# Surface tension from the pair virial, and the part that a cutoff removes

## Premises and conventions

A classical one-component fluid of $N$ molecules at temperature $T$ fills a periodic box with edges $L_x,L_y,L_z$, cross-section $A=L_xL_y$ and volume $V=AL_z$. Angle brackets denote canonical averages, and $F$ is the Helmholtz free energy.

- **P1.** The liquid forms one slab normal to $z$, in equilibrium with its vapour. The box therefore holds two planar interfaces, each of area $A$.
- **P2.** Both phases are thick enough to have a bulk interior, and the box is large enough that the surface tension $\gamma$ does not depend on its dimensions.
- **P3.** The potential energy $U$ is a sum of pair terms $u(r)$, continuous and piecewise differentiable for $r>0$. Comments 4 and 5 extend this to rigid molecules with charges.

The separation of a pair is $\mathbf r=(x,y,z)$, with length $r$. The sum $\sum_{\rm pairs}$ counts each pair once per box, periodic images included. A prime means $d/dr$, so $u'>0$ is attraction. Pressure is positive in compression. The bulk number densities are $\rho_l$ and $\rho_v$, and $\Delta\rho=\rho_l-\rho_v$.

## 1. Why an area derivative gives the surface tension

The surface tension is defined as the excess grand potential per unit area. With chemical potential $\mu$, coexistence pressure $p$ and two interfaces,

$$F=\mu N-pV+2\gamma A. \tag{1}$$

The two bulk phases have the same $p$, so (1) needs no choice of dividing surface. By the phase rule $T$ fixes $p$ and $\mu$, and by P2 it fixes $\gamma$ as well. Hence

$$\gamma=\frac12\left(\frac{\partial F}{\partial A}\right)_{N,V,T}. \tag{2}$$

If $\gamma$ depended on $A$, the right side would be $\gamma+A\,\partial\gamma/\partial A$. Premise P2 is thus the step that identifies a mechanical tension with a free energy per area.

## 2. Where the factor $L_z/2$ comes from

Stretch the edges as $L_\alpha\to L_\alpha e^{\eta_\alpha}$, with $\alpha=x,y,z$, and define the diagonal elements of the box-averaged pressure tensor by

$$P_{\alpha\alpha}=-\frac1V\left.\frac{\partial F}{\partial\eta_\alpha}\right|_{\eta=0}.$$

A stretch along $z$ changes $V$ and leaves $A$ fixed. A stretch along $x$ or $y$ multiplies $V$ and $A$ by the same factor. Equation (1) then gives $P_{zz}=p$ and $P_{xx}=P_{yy}=p-2\gamma/L_z$. Eliminating $p$,

$$\gamma=\frac{L_z}{2}\left[P_{zz}-\frac{P_{xx}+P_{yy}}{2}\right]. \tag{3}$$

The denominator under $L_z$ counts the interfaces, and $L_z$ is the length of the whole box, vapour included. Adding vapour at fixed $A$ lowers the bracket as $1/L_z$ and leaves $\gamma$ unchanged.

## 3. From the free energy to a sum over pairs

The box edges appear in the limits of the configuration integral. Writing each coordinate as $L_\alpha s_\alpha$, with $0\le s_\alpha<1$, moves them into the integrand:

$$e^{-F/k_BT}=\frac{V^N}{N!\,\Lambda^{3N}}\int d^{3N}s\;e^{-U/k_BT}.$$

The thermal wavelength $\Lambda$ comes from the momentum integrals and does not depend on the box. At fixed $s$, a stretch multiplies the component $r_\alpha$ of every separation by $e^{\eta_\alpha}$, including separations between images. Therefore $\partial r/\partial\eta_\alpha=r_\alpha^2/r$, and differentiating the logarithm gives

$$P_{\alpha\alpha}=\frac{Nk_BT}{V}-\frac1V\left\langle\sum_{\rm pairs}\frac{r_\alpha^2}{r}\,u'(r)\right\rangle. \tag{4}$$

The first term is the same in all three directions and cancels in (3). In the second term the combination required by (3) is $\tfrac12(x^2+y^2)-z^2=\tfrac12(r^2-3z^2)$. With $L_z/V=1/A$ this yields the **Kirkwood–Buff formula**

$$\boxed{\gamma=\frac1{4A}\left\langle\sum_{\rm pairs}\left(r-\frac{3z^2}{r}\right)u'(r)\right\rangle.} \tag{5}$$

A sum over ordered pairs counts each term twice and takes half this prefactor.

The sign can be read from the weight $r(1-3\xi^2)$, where $\xi=z/r$ is the cosine of the angle to the normal. An attracting pair parallel to the interface raises $\gamma$, and one along the normal lowers it. An isotropic distribution of pairs contributes nothing, because

$$\int_{-1}^{1}(1-3\xi^2)\,d\xi=0. \tag{6}$$

The three stretches can be merged into one. Put $\eta_x=\eta_y=\lambda/2$ and $\eta_z=-\lambda$, so that $V$ is fixed and $A\to Ae^\lambda$. Let a dot mean $d/d\lambda$ at $\lambda=0$ and fixed $s$. Equation (2) becomes

$$\gamma=\frac1{2A}\left\langle\dot U\right\rangle, \tag{7}$$

which does not require $U$ to be a pair sum. For pairs, $r^2\to(x^2+y^2)e^\lambda+z^2e^{-2\lambda}$ gives $\dot r=(r^2-3z^2)/(2r)$, and (5) follows again.

## 4. What is stretched when the molecules are rigid

Stretching all site positions would change the bond lengths. Write instead the position of site $a$ of molecule $i$ as $\mathbf R_i+\mathbf b_{ia}$, where $\mathbf R_i$ is a point fixed in the molecule. The strain acts on $\mathbf R_i$ and leaves the orientation, and hence $\mathbf b_{ia}$, unchanged. The translational and rotational momentum integrals do not depend on the box, so (7) still holds.

Let $\mathbf r$ join two sites of different molecules, and let $\mathbf R=(X,Y,Z)$ join the two reference points, taken with the same periodic image. Then $\dot{\mathbf r}=(X/2,\,Y/2,\,-Z)$ and $\dot r=\mathbf r\cdot\dot{\mathbf r}/r$. For site potentials $u_{ab}$,

$$\gamma=\frac1{4A}\left\langle\sum_{\rm pairs}\sum_{a,b}\frac{\mathbf r\cdot\mathbf R-3zZ}{r}\,u_{ab}'(r)\right\rangle. \tag{8}$$

The reference point need not be the centre of mass. At fixed orientation, moving it within the molecule translates the integration variable $\mathbf R_i$, with unit Jacobian. Neither $F$ nor the total average (8) changes. For a molecule with a single Lennard-Jones site, choose that site as the reference point. Then $\mathbf R=\mathbf r$ in the Lennard-Jones term, which takes the form (5).

## 5. Where the charges enter

Take neutral rigid molecules with site charges $q_a$, and a converged Ewald sum with conducting boundary conditions and splitting parameter $\kappa$. Its real-space part is a pair sum with $u_{ab}=q_aq_b\,\mathrm{erfc}(\kappa r)/(4\pi\varepsilon_0r)$ and enters (8). Its self and intramolecular terms are constant under the strain. The remaining part is

$$U_k=\frac1{2\varepsilon_0V}\sum_{\mathbf k\ne0}f\,|S|^2,\qquad f=\frac{e^{-k^2/4\kappa^2}}{k^2},\qquad S=\sum_{i,a}q_a\,e^{i\mathbf k\cdot(\mathbf R_i+\mathbf b_{ia})}.$$

Each component $k_\alpha$ is an integer multiple of $2\pi/L_\alpha$. The strain therefore leaves $\mathbf k\cdot\mathbf R_i$ fixed and gives $\dot{\mathbf k}=(-k_x/2,\,-k_y/2,\,k_z)$. The rate of change of $k^2$ is $-(k^2-3k_z^2)$, so

$$\dot f=f\,(k^2-3k_z^2)\left(\frac1{k^2}+\frac1{4\kappa^2}\right),$$

$$\dot S=-\frac i2\sum_{i,a}q_a\,(\mathbf k\cdot\mathbf b_{ia}-3k_zb_{ia,z})\,e^{i\mathbf k\cdot(\mathbf R_i+\mathbf b_{ia})}.$$

By (7), the term to be added to (8) is

$$\gamma_k=\frac1{4\varepsilon_0VA}\sum_{\mathbf k\ne0}\left\langle\dot f\,|S|^2+2f\,\mathrm{Re}\,(S^*\dot S)\right\rangle.$$

The Coulomb interaction is then included at all distances. From here on $u$ is the potential between the reference points, and the cutoff applies to it.

## 6. What a cutoff removes

Setting the force to zero beyond $r_c$ amounts to splitting $u=u_c+w$, with

$$w(r)=\begin{cases}u(r_c),&r<r_c,\\ u(r),&r\ge r_c,\end{cases}$$

and keeping $u_c$. The potential $u_c$ is truncated and shifted. Both parts are continuous, so (5) applies to each. Call the surface tension of the truncated model $\gamma_c$. Since $w'=0$ inside the cutoff, the omitted part of the pair sum is

$$\gamma_t=\frac1{4A}\left\langle\sum_{{\rm pairs},\;r>r_c}\left(r-\frac{3z^2}{r}\right)w'(r)\right\rangle. \tag{9}$$

Restoring $w$ also changes the weights of the configurations. Let $U_0$ be the energy of the truncated model, $W=\sum_{\rm pairs}w$ and $U=U_0+\chi W$. Differentiating (7), including the Boltzmann factor and its normalisation, gives

$$\left.\frac{d\gamma}{d\chi}\right|_{\chi=0}=\frac1{2A}\left[\langle\dot W\rangle-\frac{\langle\dot U_0W\rangle-\langle\dot U_0\rangle\langle W\rangle}{k_BT}\right].$$

The first term is (9). The covariance is the response of the retained terms, and it is also of first order in $w$. Leaving it out is therefore a premise, the first of three on which the tail correction rests.

- **T1.** Restoring $w$ changes neither the density profile $\rho(z)$ nor the average of the retained terms. Then $\gamma=\gamma_c+\gamma_t$.
- **T2.** Beyond $r_c$ positions are uncorrelated: the pair density is $\rho(z_1)\rho(z_2)$.
- **T3.** For $r\ge r_c$ the potential is $u=-C_6/r^6$ with $C_6>0$, so that $w'=6C_6/r^7$ there.

## 7. Why the density difference appears squared

By T2 the pair sum in (9) becomes half of a double integral over positions. The lateral position of the first molecule gives a factor $A$, which leaves

$$\gamma_t=\frac18\int_0^{L_z}dz_1\int_{r>r_c}d^3r\;\rho(z_1)\,\rho(z_1+z)\,r\,(1-3\xi^2)\,w'(r).$$

The profile is periodic and $\mathbf r$ runs over all space, which accounts for the images. Define the even function

$$D(z)=\int_0^{L_z}\left[\rho(z_1+z)-\rho(z_1)\right]^2dz_1.$$

Expanding the square and using periodicity gives

$$\int_0^{L_z}\rho(z_1)\,\rho(z_1+z)\,dz_1=\int_0^{L_z}\rho^2\,dz_1-\tfrac12D(z). \tag{10}$$

The first term on the right does not depend on direction and drops out by (6). With $d^3r=2\pi r^2\,dr\,d\xi$, and the range of $\xi$ folded onto $[0,1]$,

$$\gamma_t=\frac\pi4\int_{r_c}^\infty dr\;r^3w'(r)\int_0^1d\xi\;(3\xi^2-1)\,D(r\xi). \tag{11}$$

The densities now enter through squared differences. A uniform fluid has $D=0$. A tail correction to the pressure computed for a uniform fluid thus adds the same amount to all three $P_{\alpha\alpha}$ and supplies no part of $\gamma_t$.

## 8. The sharp interface

Let the profile step between $\rho_l$ and $\rho_v$. If $|z|$ is smaller than the thickness of either phase, the points $z_1$ and $z_1+z$ lie in different phases for a length $|z|$ at each interface. Then

$$D(z)=2\,\Delta\rho^2\,|z|.$$

For larger $|z|$ this expression is an upper bound on $D$. Provided $\int r^4|w'|\,dr$ converges, dominated convergence allows it to be used at all $z$ in the limit of thick phases. The angular integral is $\int_0^1(3\xi^3-\xi)\,d\xi=\tfrac14$, and (11) becomes

$$\gamma_t^{\rm sharp}=\frac\pi8\,\Delta\rho^2\int_{r_c}^\infty r^4\,w'(r)\,dr. \tag{12}$$

Under T3 the integral is $6C_6\int_{r_c}^\infty r^{-3}dr=3C_6/r_c^2$, so

$$\boxed{\gamma_t^{\rm sharp}=\frac{3\pi\,C_6\,(\rho_l-\rho_v)^2}{8\,r_c^2}.} \tag{13}$$

This holds under P1–P3 and T1–T3 for sharp interfaces far apart. It is positive, so the truncated model has the lower surface tension.

For the Lennard-Jones potential $u=4\epsilon[(\sigma/r)^{12}-(\sigma/r)^6]$ the coefficient is $C_6=4\epsilon\sigma^6$. The repulsion, which T3 leaves out, adds $-6\epsilon\sigma^{12}/r_c^8$ to the integral in (12). It multiplies (13) by $1-\tfrac12(\sigma/r_c)^6$.

## 9. Cutting the force and cutting the energy

A model that sets the energy to zero beyond $r_c$ without shifting it has an upward step of height $C_6/r_c^6$ at the cutoff. The step violates the continuity required in P3 and contributes a term of its own.

The force enters the average through $u'e^{-u/k_BT}=-k_BT\,\frac{d}{dr}e^{-u/k_BT}$. At the step this is a delta function of weight $k_BT\,[\exp(C_6/k_BTr_c^6)-1]$, which multiplies the pair density just outside $r_c$. To first order in $C_6/(k_BTr_c^6)$ the weight is $C_6/r_c^6$. With T2, inserting this delta function in place of $w'$ in (12) gives $\pi C_6\Delta\rho^2/(8r_c^2)$, one third of (13).

If the surface tension of the unshifted model is evaluated with this impulse included, the part still missing is

$$\gamma_t^{\rm unshifted}=\frac{\pi\,C_6\,\Delta\rho^2}{4\,r_c^2}. \tag{14}$$

An energy argument reproduces both coefficients. With a product pair density, a pair potential $v(r)$ has the mean energy $\tfrac A2\int d^3r\,v(r)$ times the bracket formed by the right side of (10), taken inside the integral. For a sharp profile the $\rho^2$ term is proportional to the volumes of the phases and belongs to the bulk. The $D$ term, divided by the total area of the two interfaces, is

$$-\frac\pi2\,\Delta\rho^2\int_0^\infty r^3\,v(r)\,dr.$$

Taking $v=-C_6/r^6$ outside the cutoff and $v=0$ inside gives (14). Taking $v=w$, with the product density extended inside the cutoff, adds the plateau $-C_6/r_c^6$. The plateau contributes $\pi C_6\Delta\rho^2/(8r_c^2)$ and restores (13).

## 10. One integral for any profile

In (11) replace $\xi$ by $z=r\xi$ and exchange the order of integration. At given $z$ the radius starts from $m=\max(z,r_c)$, and under T3

$$\int_m^\infty(3z^2-r^2)\,\frac{6C_6}{r^7}\,dr=\frac{3C_6}{2}\left(\frac{2z^2}{m^6}-\frac1{m^4}\right).$$

With $t=z/r_c$ the tail becomes

$$\gamma_t=\frac{3\pi C_6}{8r_c^3}\int_0^\infty K(t)\,D(r_ct)\,dt,\qquad K(t)=\begin{cases}2t^2-1,&t<1,\\ t^{-4},&t\ge1.\end{cases} \tag{15}$$

The kernel has the moments $\int_0^\infty K\,dt=0$ and $\int_0^\infty tK\,dt=\tfrac12$. By the first, a constant in $D$ has no effect. By the second, the sharp profile returns (13).

For a lone slab ($L_z\to\infty$) with sharp faces and thickness $h\ge r_c$, the function is $D=2\Delta\rho^2\min(|z|,h)$. It falls short of the thick-slab form by $2\Delta\rho^2(z-h)$ for $z>h$. Since $\int_h^\infty(z-h)\,z^{-4}dz=1/(6h^2)$,

$$\gamma_t^{\rm slab}=\gamma_t^{\rm sharp}\left(1-\frac{r_c^2}{3h^2}\right). \tag{16}$$

The term in $h$ is an interaction between the two faces. Premise P2 excludes it from $\gamma$, so the correction for a single interface is the limit $h\to\infty$.

## 11. A diffuse interface has a smaller tail

Let the two interfaces be far apart, each with the profile

$$\rho(z)=\frac{\rho_l+\rho_v}{2}\mp\frac{\Delta\rho}{2}\tanh\frac{z-z_0}{d},$$

where $z_0$ is its position and $d$ its width parameter. To find $D$, put $\tau_1=\tanh\zeta$ and $\tau_2=\tanh(\zeta+a)$, with $a=z/d$, and write

$$(\tau_2-\tau_1)^2=2(1-\tau_1\tau_2)-(1-\tau_1^2)-(1-\tau_2^2).$$

The subtraction formula for $\tanh$ gives $1-\tau_1\tau_2=(\tau_2-\tau_1)\coth a$. Over the whole $\zeta$ axis, $\tau_2-\tau_1$ integrates to $2a$, and $1-\tau_1^2$ and $1-\tau_2^2$ each integrate to two. The square therefore integrates to $4(a\coth a-1)$. Multiplying by $d\,\Delta\rho^2/4$ for each interface,

$$D(z)=2\,\Delta\rho^2\left[z\coth(z/d)-d\right].$$

The constant drops out of (15). With $\delta=d/r_c$,

$$\gamma_t=\gamma_t^{\rm sharp}\,\Phi(\delta),\qquad\Phi(\delta)=2\int_0^\infty K(t)\,t\coth(t/\delta)\,dt. \tag{17}$$

Now write $t\coth(t/\delta)=t+\varphi(t)$, where $\varphi=2t/(e^{2t/\delta}-1)$ decreases with $t$. The kernel is negative below $t_0=1/\sqrt2$, is positive above it, and has zero integral. Hence

$$\Phi-1=2\int_0^\infty K(t)\left[\varphi(t)-\varphi(t_0)\right]dt<0,$$

because the two factors have opposite signs on either side of $t_0$. Equation (13) is thus an upper bound on the tail for this family of profiles.

To expand in $\delta$, use $2t^2-1$ in place of $K$ at all $t$ in $2\int K\varphi\,dt$, and subtract the excess. The Bose integrals $\int_0^\infty y\,dy/(e^y-1)=\pi^2/6$ and $\int_0^\infty y^3dy/(e^y-1)=\pi^4/15$ give

$$\Phi=1-\frac{\pi^2\delta^2}{6}+\frac{\pi^4\delta^4}{30}-E,\qquad E=4\int_1^\infty\frac{(2t^2-1-t^{-4})\,t}{e^{2t/\delta}-1}\,dt>0. \tag{18}$$

## 12. Numerical illustration: a four-site water model

Take a rigid water model of the TIP4P/2005 type at 300 K, with three charged sites and one Lennard-Jones site that serves as the reference point. The assumed parameters are $\sigma=$ 0.316 nm, $\epsilon/k_B=$ 93 K, $\Delta\rho=$ 33 nm⁻³ and $d=$ 0.2 nm. The results belong to this model and are not properties of real water.

The box has $L_z=$ 12 nm, and the Lennard-Jones force is cut at $r_c=$ 0.9 nm. As a made-up reading, let the bracket in (3) be 10 MPa, with the Coulomb terms of comment 5 included. The charges enter through this reading and need not be specified. Equation (3) gives $\gamma_c=$ 60.0 mN/m.

The dispersion coefficient is $C_6=4\epsilon\sigma^6=$ 31.9 eV Å⁶. Equations (13) and (17) give the following tails at the chosen cutoff and at two longer ones, with the profile held fixed.

| $r_c$ (nm) | $\gamma_t^{\rm sharp}$ (mN/m) | $\Phi$ | $\gamma_t$ (mN/m) |
|---|---|---|---|
| 0.9 | 8.10 | 0.927 | 7.51 |
| 1.2 | 4.56 | 0.957 | 4.36 |
| 1.5 | 2.92 | 0.972 | 2.83 |

At the chosen cutoff the other terms derived above have these sizes:

- The remainder in (18) is $E=$ 5.2 × 10⁻⁵.
- The repulsive part of the potential would lower the sharp-interface tail by 0.094 %.
- A lone slab of thickness 4 nm would have a tail 1.7 % below the sharp-interface value, by (16).
- For an unshifted potential, $C_6/(k_BTr_c^6)=$ 0.0023, and (14) gives a missing part of 5.40 mN/m for a sharp interface.

With the diffuse profile, the corrected surface tension of the model is $\gamma=\gamma_c+\gamma_t=$ 67.5 mN/m, of which pairs beyond the cutoff supply 11 %.

The cutoff $r_c$ is varied in the figure at fixed $C_6$ and $\Delta\rho=$ 33 nm⁻³, for a sharp interface and for diffuse profiles of width $d=$ 0.2 nm and twice that width. The sharp-interface tail (13) falls only as $1/r_c^2$ and is still 2.9 mN/m at 1.5 nm. The diffuse tails (17) lie below it, the wider profile giving the smaller tail, and approach it as the cutoff grows large compared with the width.

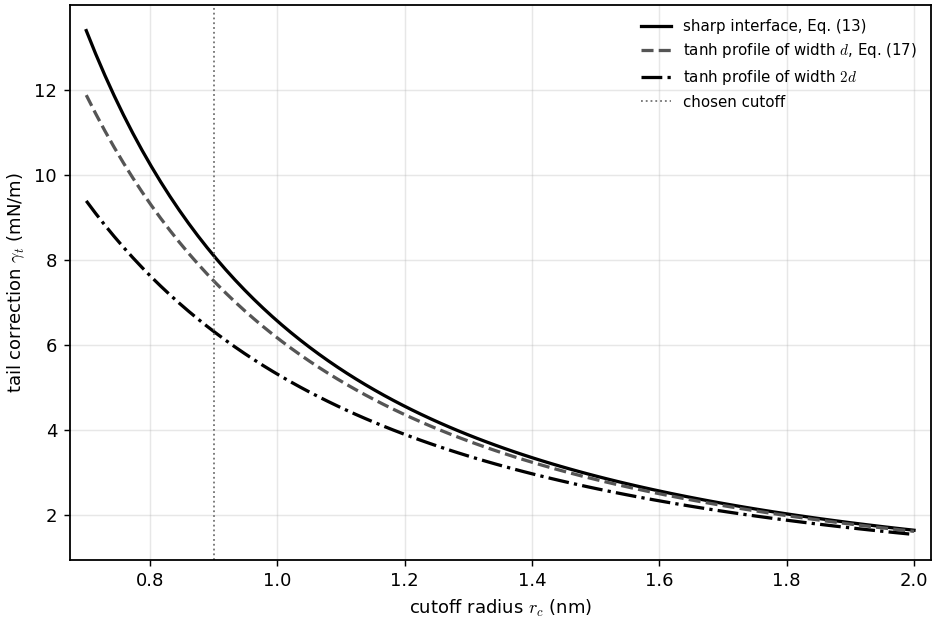

